\section*{Isolated core excitation: overlap integral and line shape}

In isolated core excitation a photon lifts the inner valence electron of a Rydberg atom to an excited orbital of the ion, and the outer electron adjusts to the new core without absorbing. For the transition $3snd\to 3pn'd$ of magnesium, the cross section factors into the strength of the ionic line, the spectral density of the autoionising series and the squared overlap of two Rydberg functions.

\subsection*{1. Conventions and premises}

Atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$, and $\alpha$ is the fine-structure constant. The nucleus is infinitely heavy. A radial function means $r$ times the radial factor of the wave function. The Wronskian is $\mathcal{W}[u,v]=u\,dv/dr-v\,du/dr$.

\begin{enumerate}
\item[P1.] Two valence electrons move outside closed shells in a spin singlet, with no spin-dependent forces. The core orbitals $3s$ and $3p$ of the singly charged ion differ in energy by $\omega_0$ and vanish beyond a radius $r_0$. For $r>r_0$ the outer electron moves in the potential $-1/r$.
\item[P2.] The effective quantum numbers $\nu$ and $\nu'$ of the outer electron, before and after absorption, are large: $\nu,\nu'\gg l$ and $\nu^2,\nu'^2\gg r_0$, with $l=2$. At $r_0$ its Coulomb functions and their slopes are replaced by their forms for large $\nu$. The region $r<r_0$ acts on the outer electron through energy-independent boundary conditions, and its share of that electron's integrals is dropped.
\item[P3.] The light acts in first order and in the electric dipole approximation. The initial state is $3snd\,{}^1D$ with $M=2$, and the light is circularly polarised so that it raises $M$ by one. The amplitude for absorption by the outer electron is dropped; this is the isolated core premise.
\item[P4.] The final state has two channels. Channel 1, a $3s$ core with a free electron, is open. Channel 2, a $3p$ core with a $d$ electron, is closed.
\end{enumerate}

By P3 the final state has $M=3$, which requires $L\ge3$, while the dipole rule requires $L\le3$ and odd parity. The final term is therefore ${}^1F^{\circ}$. Channel 1 then holds an $f$ wave, and the angular state of channel 2 is the single product of $3p$ with $m=1$ and a $d$ wave with $m=2$.

Measured from the $3s$ ionisation limit, the initial energy is $\varepsilon=-1/(2\nu^2)$. The final energy is $\omega_0+\varepsilon'$ with $\varepsilon'=-1/(2\nu'^2)$, and by P4 it lies between $0$ and $\omega_0$. Energy conservation ties $\nu'$ to the photon energy $\omega$:
\begin{equation}\label{eq:detuning}
\Delta\equiv\omega-\omega_0=\varepsilon'-\varepsilon=\frac{\nu'^2-\nu^2}{2\nu^2\nu'^2},
\qquad \frac{d\nu'}{d\omega}=\nu'^3 .
\end{equation}
Thus $\nu$ is fixed, and $\nu'$ is a continuous variable that increases with $\omega$.

\subsection*{2. Coulomb functions of the outer electron}

For $r>r_0$ the radial equation is
\begin{equation}\label{eq:radial}
\frac{d^2u}{dr^2}=\left[\frac{l(l+1)}{r^2}-\frac{2}{r}-2\varepsilon\right]u .
\end{equation}
In the variable $2r/\nu$ this is Whittaker's equation with indices $\nu$ and $l+\tfrac12$. For any $\nu$ it has one solution, up to a factor, that decays at infinity. We fix the factor by
\begin{equation}\label{eq:whittaker}
\psi_\nu(r)=(-1)^{l+1}\left[\frac{\nu}{\Gamma(\nu+l+1)\,\Gamma(\nu-l)}\right]^{1/2}W_{\nu,l+1/2}\!\left(\frac{2r}{\nu}\right).
\end{equation}

At $\varepsilon=0$ the substitution $u=\sqrt{2r}\,y(\xi)$ with $\xi=\sqrt{8r}$ turns \eqref{eq:radial} into Bessel's equation of order $2l+1$. A pair of solutions is
\begin{equation}\label{eq:fg}
f=\sqrt{2r}\,J_{2l+1}(\xi),\qquad g=\sqrt{2r}\,Y_{2l+1}(\xi).
\end{equation}
The Wronskian of $J$ and $Y$ with respect to $\xi$ is $2/(\pi\xi)$, and $d\xi/dr=\xi/(2r)$. Hence
\begin{equation}\label{eq:wfg}
\mathcal{W}[f,g]=2r\cdot\frac{2}{\pi\xi}\cdot\frac{\xi}{2r}=\frac{2}{\pi}.
\end{equation}

The Bessel-function asymptotic formula for Whittaker's function, valid for $\nu\to\infty$ at fixed $r$ and $l$, reads
\begin{equation}
W_{\nu,l+1/2}\!\left(\frac{2r}{\nu}\right)\simeq-\frac{\Gamma(\nu+\frac12)}{\sqrt{\nu}}\,\bigl[f\cos\pi(\nu-l)+g\sin\pi(\nu-l)\bigr].
\end{equation}
In the same limit Stirling's formula gives $\Gamma(\nu+l+1)\Gamma(\nu-l)/\Gamma(\nu+\frac12)^2\to1$. Removing $l$ from the sine and cosine supplies a factor $(-1)^l$, so all signs cancel in \eqref{eq:whittaker}. By P2 we therefore use, near $r_0$,
\begin{equation}\label{eq:near}
\psi_\nu=f\cos\pi\nu+g\sin\pi\nu .
\end{equation}
Decay at large distance thus fixes the phase of the function near the core.

For the initial series, the boundary condition of P2 requires the radial function near $r_0$ to be proportional to $f\cos\pi\mu_0-g\sin\pi\mu_0$. This defines the quantum defect $\mu_0$. A bound state meets both conditions, so the two functions must have a vanishing Wronskian:
\begin{equation}\label{eq:bound}
\mathcal{W}[f\cos\pi\mu_0-g\sin\pi\mu_0,\ \psi_\nu]=\frac{2}{\pi}\sin\pi(\nu+\mu_0)=0 .
\end{equation}
It follows that $\nu=n-\mu_0$ with integer $n$.

\subsection*{3. The overlap integral}

Write \eqref{eq:radial} for $\psi_{\nu'}$ at energy $\varepsilon'$ and multiply by $\psi_\nu$. Subtract the equation for $\psi_\nu$ multiplied by $\psi_{\nu'}$. Both functions have the same $l$, so the centrifugal and Coulomb terms cancel:
\begin{equation}
\frac{d}{dr}\mathcal{W}[\psi_\nu,\psi_{\nu'}]
=\psi_\nu\frac{d^2\psi_{\nu'}}{dr^2}-\psi_{\nu'}\frac{d^2\psi_\nu}{dr^2}
=-2(\varepsilon'-\varepsilon)\,\psi_\nu\psi_{\nu'} .
\end{equation}
Integrate from $r_0$ to infinity. The Wronskian vanishes at the upper limit because both functions decay, which leaves
\begin{equation}\label{eq:green}
2(\varepsilon'-\varepsilon)\int_{r_0}^{\infty}\psi_\nu\psi_{\nu'}\,dr=\mathcal{W}[\psi_\nu,\psi_{\nu'}]_{r=r_0}.
\end{equation}
An integral over the whole orbit has become a quantity at the edge of the core, where \eqref{eq:near} applies. The Wronskian is bilinear and antisymmetric, so \eqref{eq:wfg} gives
\begin{equation}
\mathcal{W}[\psi_\nu,\psi_{\nu'}]_{r=r_0}
=\frac{2}{\pi}\,(\cos\pi\nu\sin\pi\nu'-\sin\pi\nu\cos\pi\nu')
=\frac{2}{\pi}\sin\pi(\nu'-\nu).
\end{equation}
The radius $r_0$ has dropped out. With $\varepsilon'-\varepsilon=\Delta$,
\begin{equation}\label{eq:raw}
\int_{r_0}^{\infty}\psi_\nu\psi_{\nu'}\,dr=\frac{\sin\pi(\nu'-\nu)}{\pi\Delta}.
\end{equation}

The norm follows from the same formula. As $\nu'\to\nu$ the numerator tends to $\pi(\nu'-\nu)$, and by \eqref{eq:detuning} the denominator tends to $\pi(\nu'-\nu)/\nu^3$. Therefore
\begin{equation}\label{eq:norm}
\int_{r_0}^{\infty}\psi_\nu^2\,dr=\nu^3 ,
\end{equation}
and $u_\nu=\nu^{-3/2}\psi_\nu$ has unit norm for any $\nu$. Divide \eqref{eq:raw} by $(\nu\nu')^{3/2}$ and insert $\Delta$ from \eqref{eq:detuning}. The overlap of the normalised functions is
\begin{equation}\label{eq:overlap}
O(\nu,\nu')\equiv\langle\nu l|\nu' l\rangle
=\frac{2\sqrt{\nu\nu'}\,\sin\pi(\nu'-\nu)}{\pi(\nu'^2-\nu^2)}
=\frac{2\sqrt{\nu\nu'}}{\nu+\nu'}\,\frac{\sin\pi s}{\pi s},
\end{equation}
where $s=\nu'-\nu$. It is symmetric in $\nu$ and $\nu'$, independent of $l$, and equal to one at $s=0$. Its sign refers to the phase convention \eqref{eq:whittaker}.

\subsection*{4. The autoionising final state}

Let $\Phi_1$ and $\Phi_2$ be the channel functions. Each contains the normalised core orbital, the spherical harmonic of the outer electron and the factor $1/r$. In channel 2 introduce the pair shifted by a quantum defect $\mu_2$,
\begin{equation}\label{eq:shift}
f_2=f\cos\pi\mu_2-g\sin\pi\mu_2,\qquad g_2=f\sin\pi\mu_2+g\cos\pi\mu_2 .
\end{equation}
In channel 1 let $f_1$ and $g_1$ be Coulomb functions of wave number $\kappa$, shifted by that channel's own short-range phase. At large $r$ they behave as
\begin{equation}
f_1\simeq\sqrt{\frac{2}{\pi\kappa}}\,\sin\eta(r),\qquad g_1\simeq-\sqrt{\frac{2}{\pi\kappa}}\,\cos\eta(r),
\end{equation}
with $d\eta/dr\to\kappa$. This amplitude normalises each of them to a delta function of energy. Both pairs have the Wronskian $2/\pi$.

We specify the boundary condition of P2 by a real symmetric reaction matrix whose diagonal has been absorbed in the phase shifts. Its off-diagonal element $\rho$, taken in the range $0<\rho<1$, couples the channels. The two solutions that emerge from the core are then, near $r_0$,
\begin{equation}
\Psi^{(1)}=\Phi_1f_1-\rho\,\Phi_2g_2,\qquad \Psi^{(2)}=\Phi_2f_2-\rho\,\Phi_1g_1 .
\end{equation}
The final state is a combination of them,
\begin{equation}\label{eq:final}
\Psi_f=a\Psi^{(1)}+b\Psi^{(2)}=\Phi_1\,(af_1-b\rho\,g_1)+\Phi_2\,(bf_2-a\rho\,g_2).
\end{equation}

Two conditions fix $a$ and $b$ up to a common sign. First, the closed channel must decay, so its radial function is a multiple $Z_2\psi_{\nu'}$ of the decaying solution. Inverting \eqref{eq:shift} and substituting in \eqref{eq:near} gives
\begin{equation}
\psi_{\nu'}=f_2\cos\theta+g_2\sin\theta,\qquad \theta=\pi(\nu'+\mu_2).
\end{equation}
Comparison of the coefficients of $f_2$ and $g_2$ with \eqref{eq:final} yields
\begin{equation}
b=Z_2\cos\theta,\qquad a=-\frac{Z_2}{\rho}\sin\theta .
\end{equation}
Second, $\Psi_f$ must be normalised per unit energy. The closed channel is square integrable and adds nothing to the coefficient of the delta function, so the open channel must have unit amplitude: $a^2+b^2\rho^2=1$. Inserting $a$ and $b$ and solving for $Z_2^2$,
\begin{equation}\label{eq:Z}
Z_2^2(\nu')=\frac{\rho^2}{\sin^2\theta+\rho^4\cos^2\theta}.
\end{equation}

This function has period one in $\nu'$. Its maxima, of height $1/\rho^2$, define the resonance centres $\nu'=\nu_r=n'-\mu_2$ with integer $n'$. Its minima, of height $\rho^2$, lie halfway between. The substitution $t=\tan\theta$ gives its area over one period:
\begin{equation}\label{eq:area}
\int_{\nu_r-1/2}^{\nu_r+1/2}Z_2^2\,d\nu'=\frac1\pi\int_{-\infty}^{\infty}\frac{\rho^2\,dt}{t^2+\rho^4}=1 .
\end{equation}

\subsection*{5. The cross section}

For a final state normalised per unit energy, Fermi's golden rule in the dipole approximation gives
\begin{equation}\label{eq:golden}
\sigma=4\pi^2\alpha\,\omega\,\bigl|\langle\Psi_f|d_1+d_2|\Psi_i\rangle\bigr|^2,
\end{equation}
where $d_j=-(x_j+iy_j)/\sqrt2$ acts on electron $j$. The initial state $\Psi_i$ is the product of the $3s$ orbital and the $d$ orbital with radial function $u_\nu$ and $m=2$.

The spatial functions of a singlet are symmetrised products. By P1 and P2 the core orbitals and the outer functions occupy separate regions, so the exchange terms of the matrix element vanish. We may therefore call the core electron 1 and the outer electron 2. Two operators and two final channels give four terms:
\begin{enumerate}
\item The term of $d_1$ with channel 1 contains $\langle3s|d_1|3s\rangle$, which is zero by parity.
\item The term of $d_2$ with channel 2 contains $\langle3p|3s\rangle$, which is zero by orthogonality.
\item The term of $d_2$ with channel 1 is direct ionisation of the outer electron, dropped by P3.
\item The term of $d_1$ with channel 2 is the ionic matrix element $D_{\mathrm{ion}}=\langle3p,m=1|d_1|3s\rangle$ times the overlap of the outer functions.
\end{enumerate}
In the fourth term the outer electron keeps $l=2$ and $m=2$, so its angular overlap is one. Its final radial function is $Z_2\psi_{\nu'}=Z_2\nu'^{3/2}u_{\nu'}$. Hence
\begin{equation}
\langle\Psi_f|d_1+d_2|\Psi_i\rangle=D_{\mathrm{ion}}\,Z_2\,\nu'^{3/2}\,O(\nu,\nu'),
\end{equation}
and \eqref{eq:golden} becomes the line shape of isolated core excitation:
\begin{equation}\label{eq:sigma}
\boxed{\ \sigma(\omega)=4\pi^2\alpha\,\omega\,|D_{\mathrm{ion}}|^2\;\nu'^3Z_2^2(\nu')\;O^2(\nu,\nu')\ }
\end{equation}
It holds under P1 to P4. By \eqref{eq:norm}, the factor $\nu'^3Z_2^2$ is the norm of the closed-channel part of $\Psi_f$, that is, the spectral density of the $3pn'd$ series per unit energy. By \eqref{eq:detuning}, $Z_2^2$ is the same density per unit $\nu'$.

Using \eqref{eq:raw} for the overlap puts the result in terms of the detuning:
\begin{equation}\label{eq:sigma2}
\sigma(\omega)=4\alpha\,\omega\,|D_{\mathrm{ion}}|^2\,Z_2^2(\nu')\,\frac{\sin^2\pi(\nu'-\nu)}{\nu^3\Delta^2}.
\end{equation}
The chosen polarisation connects $3s$ to the single sublevel $m=1$, so the oscillator strength of the ionic line is $f_{\mathrm{ion}}=2\omega_0|D_{\mathrm{ion}}|^2$. A third form is then
\begin{equation}\label{eq:sigma3}
\sigma(\omega)=2\pi^2\alpha\,f_{\mathrm{ion}}\,\frac{\omega}{\omega_0}\,S(\omega),\qquad S=\nu'^3Z_2^2\,O^2 .
\end{equation}

\subsection*{6. Consequences}

\paragraph{Zeros.} Since $\rho^2\le Z_2^2\le1/\rho^2$, the zeros of $\sigma$ are those of the overlap. By \eqref{eq:overlap} they lie at $\nu'-\nu=k$ with $k$ a non-zero integer, that is, at
\begin{equation}\label{eq:zeros}
\Delta_k=\frac{1}{2\nu^2}-\frac{1}{2(\nu+k)^2},\qquad k=\pm1,\pm2,\dots
\end{equation}
At these points $\nu'$ satisfies \eqref{eq:bound}, so $u_{\nu'}$ is another member of the initial series and is orthogonal to $u_\nu$. The positions depend on neither $\mu_2$ nor $\rho$. At $k=0$ the denominator of \eqref{eq:overlap} vanishes as well, and $O=1$.

\paragraph{Widths.} Let $\rho^2\ll1$, and let $\omega_r$ be the photon energy at which $\nu'=\nu_r$. To leading order in $\omega-\omega_r$ we have $\sin^2\theta=\pi^2\nu_r^6(\omega-\omega_r)^2$, and we set $\cos^2\theta=1$ and $\nu'=\nu_r$ in the other factors. Then \eqref{eq:Z} gives
\begin{equation}\label{eq:width}
\nu'^3Z_2^2\simeq\frac{\gamma/2\pi}{(\omega-\omega_r)^2+\gamma^2/4},\qquad \gamma=\frac{2\rho^2}{\pi\nu_r^3}.
\end{equation}
This is a Lorentzian of unit area, and its full width at half maximum $\gamma$ is the autoionisation width.

\paragraph{Shake satellites.} By \eqref{eq:detuning}, $S\,d\omega=Z_2^2O^2\,d\nu'$. As $\rho\to0$, $Z_2^2$ tends to zero away from the resonance centres while keeping the area \eqref{eq:area}, so it becomes a row of unit delta functions. The area of $S$ under the resonance $n'$ then tends to $O^2(\nu,\nu_r)$. With $\delta=\mu_0-\mu_2$ we have $\nu_r-\nu=n'-n+\delta$, and this weight is
\begin{equation}\label{eq:weight}
P_{n'}=\frac{4\nu\nu_r}{(\nu+\nu_r)^2}\,\frac{\sin^2\pi\delta}{\pi^2(n'-n+\delta)^2}.
\end{equation}
For $\delta\to0$ we obtain $P_n=1$, and the other resonance centres fall on the zeros. For $0<|\delta|<\frac12$ the main line $n'=n$ is accompanied by shake-up satellites with $n'>n$ and shake-down satellites with $n'<n$. Their weights come from the change of quantum defect that accompanies the excitation of the core.

\paragraph{Sum rule.} Integrate $S$ over the range $\nu'>\nu/2$ and let $n\to\infty$ at fixed quantum defects. The factor $2\sqrt{\nu\nu'}/(\nu+\nu')$ in \eqref{eq:overlap} is at most one and tends to one at fixed $s$, so dominated convergence allows the limit under the integral. Cut the $s$ axis into unit intervals and use the periodicity of $Z_2^2$:
\begin{equation}
\int S\,d\omega\to\int_0^1Z_2^2(\nu+s)\sum_{k=-\infty}^{\infty}\frac{\sin^2\pi s}{\pi^2(s+k)^2}\,ds=1 .
\end{equation}
The last step uses the partial-fraction series $\sum_k(s+k)^{-2}=\pi^2/\sin^2\pi s$ and then \eqref{eq:area}. In this limit the outer electron redistributes the oscillator strength of the ionic line and leaves its total unchanged.

\subsection*{7. Numerical illustration}

Take Mg $3snd\to3pn'd$ with $n=12$ and the ionic line at $\lambda_0=280$~nm. The other parameters are assumed: $\mu_0=0.6$, $\mu_2=0.3$, $\rho^2=0.1$ and $f_{\mathrm{ion}}=1$. The results belong to this model and are not data for magnesium.

The inputs give $\nu=11.4$, $\delta=0.3$, $\omega_0=0.1627$ and $|D_{\mathrm{ion}}|=1.75$ in atomic units. One atomic unit of energy corresponds to $219475$~cm$^{-1}$, and one of area to $0.280$~\AA$^2$.

For the main line, $\nu_r=11.7$. Equation \eqref{eq:detuning} places it at $\Delta=42.7$~cm$^{-1}$, and \eqref{eq:overlap} gives $O=0.858$. At its centre $Z_2^2=1/\rho^2=10$, so \eqref{eq:sigma3} gives $\sigma=477$~\AA$^2$. The same steps for the neighbouring resonances give the table, in which $\lambda$ is the wavelength at the resonance centre, and $\gamma$ and $P_{n'}$ are the narrow-line quantities \eqref{eq:width} and \eqref{eq:weight}.

\begin{center}
\begin{tabular}{ccrcrcr}
\hline
$n'$ & $\nu_r$ & $\Delta$ (cm$^{-1}$) & $\lambda$ (nm) & $\gamma$ (cm$^{-1}$) & $P_{n'}$ & $\sigma(\omega_r)$ (\AA$^2$)\\
\hline
10 & $9.7$ & $-321.9$ & $282.55$ & $15.3$ & $0.023$ & $8.3$\\
11 & $10.7$ & $-114.1$ & $280.90$ & $11.4$ & $0.135$ & $66.6$\\
12 & $11.7$ & $42.7$ & $279.67$ & $8.7$ & $0.737$ & $476.5$\\
13 & $12.7$ & $164.0$ & $278.72$ & $6.8$ & $0.039$ & $32.5$\\
14 & $13.7$ & $259.7$ & $277.98$ & $5.4$ & $0.012$ & $13.0$\\
\hline
\end{tabular}
\end{center}

The five weights add up to $0.946$. Because $\delta$ is positive, the shake-down resonance $n'=11$ lies closer to $\nu$ than the shake-up resonance $n'=13$, and its weight is larger by a factor of $3.46$.

By \eqref{eq:zeros}, the cross section vanishes within the range of the table at detunings of $-170.2$, $130.7$ and $233.2$~cm$^{-1}$, for $k=-1$, $1$ and $2$. No zero separates the resonances $n'=11$ and $n'=12$, because the integer value of $\nu'-\nu$ between them is $k=0$. There the light is tuned to the ionic line, the overlap is one, $Z_2^2=0.152$, and the cross section is $9.08$~\AA$^2$.

By \eqref{eq:weight}, each weight $P_{n'}$ is the square of the overlap \eqref{eq:overlap} taken at a resonance centre. The figure shows $O^2$ against the detuning for $\nu=11.4$, with its zeros marked by vertical lines and the five weights of the table, for $\delta=0.3$, as points. The main line $n'=12$ and the shake-down resonance $n'=11$ share the central lobe, on opposite sides of its maximum at $\Delta=0$, while the other three resonances fall in the weak side lobes.

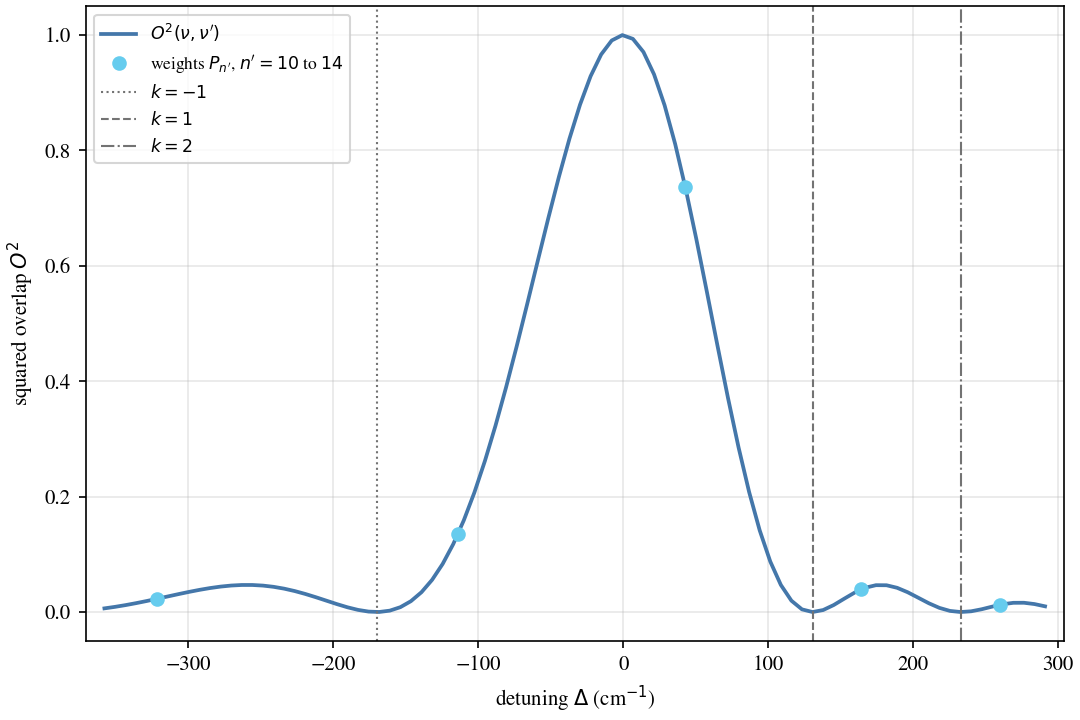

